# Relay autotuning of a bake plate: what if the bias power is wrong?

A plate modelled as a lag $\tau$ with dead time $\theta$ and gain $K$, switched by a symmetric ideal relay of amplitude $d$, settles into a cycle with output amplitude and period

$$a=Kd\left(1-e^{-\theta/\tau}\right),\qquad T_0=2\theta+2\tau\ln\left(2-e^{-\theta/\tau}\right).$$

This page examines one assumption behind these formulas: that the power midway between the two relay levels exactly holds the plate at its setpoint. An error in this bias power lengthens the period at second order and leaves half the peak-to-peak swing unchanged.

## Model and conventions

Let $T_s$ be the setpoint, $T_a$ the temperature of the surroundings, and $y$ the plate temperature minus $T_s$. Heat loss is proportional to the difference between plate and surroundings, and heater power $P$ acts after the dead time:

$$\tau\dot y+y=K\,P(t-\theta)+T_a-T_s .$$

The power is $P=P_b+u$. The relay sets $u=+d$ when $y<0$ and $u=-d$ when $y>0$, without hysteresis. The bias was calibrated with surroundings at $T_c$, so $P_b=(T_s-T_c)/K$. Substitution gives

$$\tau\dot y+y=K\,u(t-\theta)+w,\qquad w=T_a-T_c .$$

All parameters, including $T_a$, are constant during the test. We use two dimensionless quantities:

$$\beta=\frac{w}{Kd},\qquad q=1-e^{-\theta/\tau},\qquad 0<q<1 .$$

## Where the assumption enters

Under constant delayed input, $y$ relaxes exponentially towards one of two targets:

- $+Kd(1+\beta)$ while the delayed input is high
- $-Kd(1-\beta)$ while it is low

The symmetric result sets $\beta=0$. The targets then lie equally far from the switching point, and the two halves of the cycle are mirror images.

With $\beta\ne0$ we must follow both halves. A cycle requires $|\beta|<1$; otherwise the two targets do not lie on opposite sides of zero.

## The cycle with a bias error

Start at an upward zero crossing, with the relay having been high for at least $\theta$. The relay switches low, but the plate feels the old power for another $\theta$. Its peak is therefore

$$A_+=Kd(1+\beta)q .$$

It then relaxes towards the low target. At time $s$ after the peak,

$$y=-Kd(1-\beta)+\left[A_++Kd(1-\beta)\right]e^{-s/\tau}.$$

Setting $y=0$ and adding the dead time before the peak gives the time spent above the setpoint:

$$T_+=\theta+\tau\ln\left(1+q\,\frac{1+\beta}{1-\beta}\right).$$

This exceeds $\theta$, so the delayed input has gone low before the downward crossing. The same argument with $\beta\to-\beta$ gives the depth of the trough and the time below the setpoint:

$$A_-=Kd(1-\beta)q,\qquad T_-=\theta+\tau\ln\left(1+q\,\frac{1-\beta}{1+\beta}\right).$$

This time also exceeds $\theta$, so the next upward crossing meets the starting condition again and the cycle repeats.

Two results follow from the peaks:

$$\frac{A_++A_-}{2}=Kdq=a,\qquad \frac{A_+-A_-}{A_++A_-}=\beta .$$

Half the peak-to-peak swing is independent of the bias error. The inequality of the peaks measures that error.

## The first correction to the period

To first order in $\beta$, $T_+$ changes by $+2q\tau\beta/(1+q)$ and $T_-$ by the opposite amount. The linear terms cancel in the sum. To find what remains, multiply the arguments of the two logarithms:

$$\left(1+q\frac{1+\beta}{1-\beta}\right)\left(1+q\frac{1-\beta}{1+\beta}\right)=(1+q)^2+\frac{4q\beta^2}{1-\beta^2}.$$

Since $1+q=2-e^{-\theta/\tau}$, the period is

$$T=T_0+\tau\ln\left[1+\frac{4q}{(1+q)^2}\,\frac{\beta^2}{1-\beta^2}\right].$$

Expanding the logarithm gives the first correction:

$$\boxed{\,T-T_0=\frac{4q\tau}{(1+q)^2}\,\beta^2+O(\beta^4)\,}$$

It is positive whichever way the bias is wrong.

For the relative size, use $\theta=-\tau\ln(1-q)$ to rewrite the symmetric period as

$$T_0=2\tau\ln\frac{1+q}{1-q}=4\tau\,\operatorname{artanh}q .$$

Hence

$$\frac{T-T_0}{T_0}=g\beta^2+O(\beta^4),\qquad g=\frac{q}{(1+q)^2\operatorname{artanh}q}.$$

Because $\operatorname{artanh}q>q$, the factor $g$ is below 1. It tends to 1 as $\theta/\tau\to0$, where the leading relative correction becomes $\beta^2$.

The sign of the remainder also follows. With $c=4q/(1+q)^2$, which lies between 0 and 1, and $z=\beta^2$,

$$\ln\left[1+\frac{cz}{1-z}\right]=\ln\frac{1-(1-c)z}{1-z}=\sum_{n=1}^{\infty}\frac{1-(1-c)^n}{n}\,z^n .$$

Every coefficient is positive, so for $0<|\beta|<1$ the leading term underestimates the lengthening.

## Size on a plate near 380 K

Consider a model resist bake plate with setpoint 380 K. Its assumed parameters are $K=$ 0.5 K/W, $\tau=$ 60 s and $\theta=$ 3 s. The relay amplitude is 40 W. The bias was calibrated with surroundings at 295 K, but the test runs with surroundings at 301 K.

The bias power is 170 W, so both relay levels are positive. The offset is $w=$ 6 K against $Kd=$ 20 K, which gives $\beta=$ 0.300.

| Quantity | Correct bias | Actual bias |
|---|---:|---:|
| Peak above setpoint (K) | 0.975 | 1.27 |
| Trough below setpoint (K) | 0.975 | 0.683 |
| Half peak-to-peak swing (K) | 0.975 | 0.975 |
| Time above setpoint (s) | 5.86 | 8.20 |
| Time below setpoint (s) | 5.86 | 4.56 |
| Period (s) | 11.71 | 12.76 |

The first correction is 0.958 s, or 8.18% of the symmetric period. The full logarithm gives 1.04 s, or 8.91%.

The full lengthening pulls away above the first correction as the bias error grows in either direction. Both curves show $T-T_0$ against $\beta$ with $\tau=$ 60 s and $\theta=$ 3 s held fixed, and the vertical line marks the bias error of the model plate.

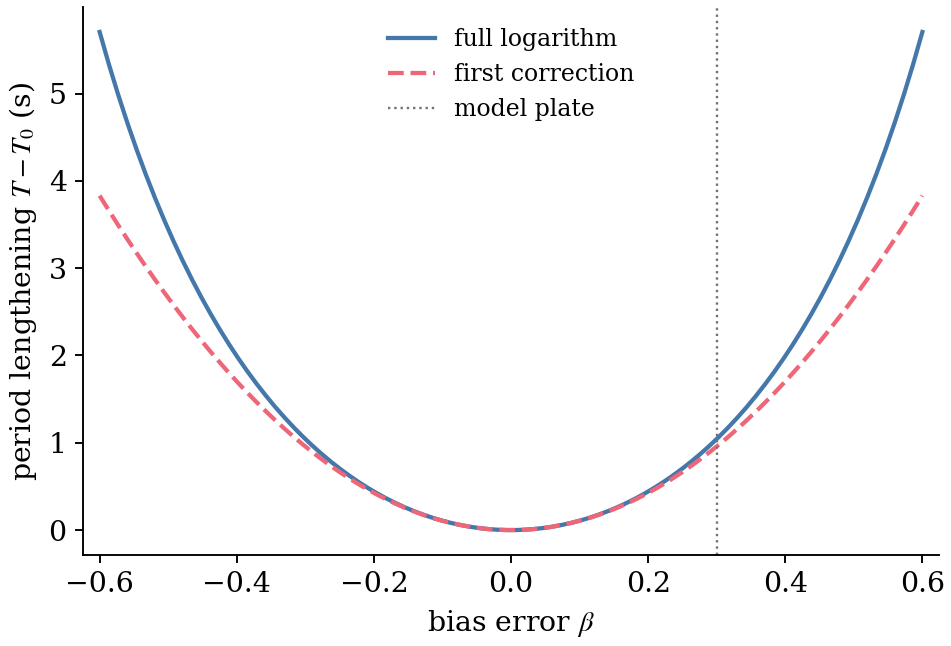

## What the autotuner gets wrong

Suppose the tuner knows $K$ and $d$. It obtains $q$ from half the peak-to-peak swing, then applies the symmetric formulas:

$$\hat\tau=\frac{T}{4\operatorname{artanh}q},\qquad \hat\theta=-\hat\tau\ln(1-q).$$

The value of $q$ is correct despite the bias error, so $\hat\theta/\hat\tau$ is correct too. Both times are too long by the factor $T/T_0$. Here the tuner reports $\hat\tau=$ 65.3 s and $\hat\theta=$ 3.27 s.

The recorded peaks supply the repair. Compute $\beta$ from their inequality and replace $T$ by $T/(1+g\beta^2)$ before finding $\hat\tau$. This removes the second-order error and leaves one of order $\beta^4$. For the model plate, the repaired time constant is 60.4 s, compared with the assumed 60 s.